STUDENT: In a reverse-biased GaN p-i-n diode, electrons and holes have different ionisation coefficients. I expect two breakdown voltages, one for each carrier.

LECTURER: There is one. Let the intrinsic layer run from x = 0 at the p side to x = W at the n side. Electrons drift along +x and holes along −x. An electron creates α(x) pairs per unit length of its path, a hole β(x); both functions are positive and continuous on the layer. Define

D(x) = ∫₀ˣ (α − β) dx′,
A = ∫₀ᵂ α exp(−D) dx.

M_n is the multiplication of electrons injected at x = 0, with no holes injected. M_p is that of holes injected at x = W, with no electrons injected. The claim is

1 − 1/M_n = A,
M_n/M_p = exp(D(W)),

with breakdown for both at A = 1.

STUDENT: Prove it, please, and not by quoting the answer.

LECTURER: First route: steady currents. Let J_n and J_p be the positive magnitudes of the electron and hole current densities. Each new pair adds an electron to the stream along +x and a hole to the stream along −x, so

dJ_n/dx = αJ_n + βJ_p,
dJ_p/dx = −αJ_n − βJ_p.

The sum J = J_n + J_p is therefore constant. Put J_p = J − J_n into the first equation:

dJ_n/dx − (α − β)J_n = βJ.

Multiply by exp(−D), whose derivative is −(α − β)exp(−D):

d[J_n exp(−D)]/dx = βJ exp(−D).

Integrate from 0 to W:

J_n(W) exp(−D(W)) − J_n(0) = J ∫₀ᵂ β exp(−D) dx.

STUDENT: That has β in the integral. Your claim has α.

LECTURER: The two are linked, because (α − β)exp(−D) is the derivative of −exp(−D):

∫₀ᵂ (α − β) exp(−D) dx = 1 − exp(−D(W)).

Hence ∫₀ᵂ β exp(−D) dx = A − 1 + exp(−D(W)), and the integrated equation becomes

J_n(W) exp(−D(W)) − J_n(0) = J [A − 1 + exp(−D(W))].

For electron injection, J_p(W) = 0. Then J_n(W) = J and J_n(0) = J/M_n. The terms in exp(−D(W)) cancel, leaving

1/M_n = 1 − A.

For hole injection, J_n(0) = 0 and J_p(W) = J/M_p, so J_n(W) = J(1 − 1/M_p). Now

(1 − 1/M_p) exp(−D(W)) = A − 1 + exp(−D(W)),

which gives

1/M_p = exp(D(W)) (1 − A).

Divide the two results and the ratio M_n/M_p = exp(D(W)) follows.

STUDENT: What if A exceeds 1? A negative multiplication makes no sense.

LECTURER: Write the electron result as J(1 − A) = J_n(0). With positive injection and A ≥ 1, no finite positive J satisfies it, so there is no steady state. The hole result, J(1 − A)exp(D(W)) = J_p(W), fails at the same point. The factor exp(D(W)) is finite and positive, so it cannot move the zero of 1 − A.

STUDENT: I would have guessed that electrons break down when ∫α dx = 1.

LECTURER: Test that with β = 0. Then A = 1 − exp(−∫₀ᵂ α dx), which is below 1 for every finite α. Electrons alone multiply without breaking down. When α = β, D vanishes and A = ∫₀ᵂ α dx, so your guess holds in that case.

STUDENT: Your proof assumed a steady current, and breakdown is where that disappears. Can you do without it?

LECTURER: Second route: count descendants. Let M(x) be the mean number of pairs that result from one pair born at x, including that pair. Its electron travels from x to W and its hole from x to 0. A daughter pair born at x′ has its own mean total M(x′). Therefore

M(x) = 1 + ∫ₓᵂ α(x′)M(x′) dx′ + ∫₀ˣ β(x′)M(x′) dx′.

An electron injected at x = 0 acts like a pair born there, whose hole leaves at once. So M(0) = M_n, and likewise M(W) = M_p.

Suppose M is finite. Differentiation gives

dM/dx = −αM + βM = −(α − β)M,

so M(x) = M_n exp(−D(x)). At x = W this reads M_p = M_n exp(−D(W)), which is the ratio again. At x = 0 the integral equation reads

M_n = 1 + ∫₀ᵂ αM dx = 1 + M_n A,

so 1 − 1/M_n = A.

STUDENT: You supposed M finite. That is the very thing in question.

LECTURER: Then settle it both ways.

If A < 1, the function h(x) = exp(−D(x))/(1 − A) is positive and bounded. It has the right derivative and the right value at x = 0, so it solves the integral equation. Now count generation by generation. Let S₀ = 1, and obtain each S_k by putting S_(k−1) into the right-hand side of the equation. Since h is positive, the equation gives h ≥ 1 = S₀. The coefficients are positive, so S_k ≤ h follows at every step. The mean total is the limit of the rising S_k, and it is finite.

If A ≥ 1, a finite M would require M_n(1 − A) = 1 with M_n > 0, which is impossible.

STUDENT: Could M_p stay finite while M_n diverges?

LECTURER: No. If M(W) is finite, so is ∫₀ᵂ βM dx. Since β has a positive minimum, ∫₀ᵂ M dx is finite, and the integral equation then bounds M everywhere. The same argument with α starts from M(0). Both means are finite or both are infinite.

STUDENT: Give me numbers for a diode.

LECTURER: Take a model p-i-n diode with an intrinsic layer of 1000 nm, free of space charge. A voltage V across the layer gives a uniform field of magnitude F = V/W. Let

α = a_n exp(−b_n/F),
β = a_p exp(−b_p/F),

with assumed parameters a_n = 50 nm⁻¹, b_n = 3.5 V/nm, a_p = 0.5 nm⁻¹ and b_p = 1.5 V/nm. The numbers that follow belong to this model, not to GaN as a material.

For constant, unequal coefficients the integral is

A = α[exp((β − α)W) − 1]/(β − α).

The condition A < 1 becomes

W < ln(β/α)/(β − α) = ∫₀¹ ds/[(1 − s)α + sβ].

Both coefficients rise with V, so the last integral falls. It can equal W at one voltage at most. Here that voltage is V_b = 285.9 V.

Below it:

V = 270 V: M_n = 1.50, M_p = 9.20, 1 − A = 0.668
V = 280 V: M_n = 3.00, M_p = 26.3, 1 − A = 0.333
V = 285 V: M_n = 17.0, M_p = 180, 1 − A = 0.0587

STUDENT: Look at the last line. The hole value is far ahead. The holes have broken down and the electrons haven't.

LECTURER: A large value is not a divergence. On that line 1 − A is still positive, so both multiplications are finite. They differ by the factor exp((β − α)W). At V_b the breakdown condition makes that factor equal to β/α, which is 10.9 here. So M_p/M_n tends to a finite number while both multiplications grow without bound.

The factor exp(D(W)) cannot move the zero of 1 − A: the figure shows this with 1/M_n = 1 − A and 1/M_p = exp(D(W))(1 − A) against V, for the same layer of 1000 nm and the same ionisation parameters. The hole curve lies below the electron curve, yet both reach zero at V_b = 285.9 V. Above V_b both mean numbers of descendants are infinite, so their reciprocals are drawn as zero.

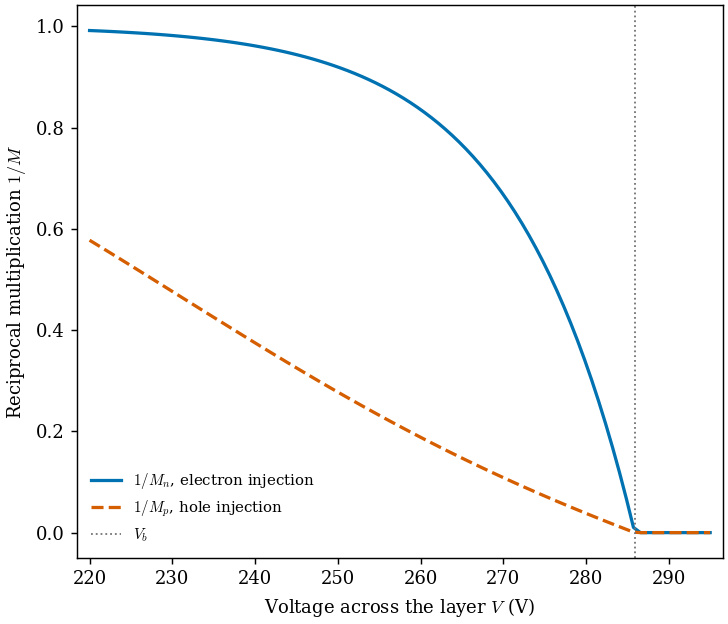

STUDENT: So a hole-injection curve and an electron-injection curve have different heights but the same asymptote. What did each proof assume?

LECTURER: Both assume one-dimensional drift, coefficients fixed by position at a given voltage, and impact ionisation as the sole source of pairs inside the layer, with no recombination there. Both also assume that the injected and generated carriers leave the field unchanged, so that the two injection experiments share the same α(x) and β(x).

The current route adds a steady state, which makes J independent of x. It uses mean currents and needs no statement about the family tree of a single carrier.

The counting route needs no steady current. It adds that every carrier completes its transit to the edge of the layer, and that the mean progeny of a pair depends on its birthplace and not on its ancestry. It follows one injected carrier, and it identifies breakdown as the point where the mean number of descendants becomes infinite.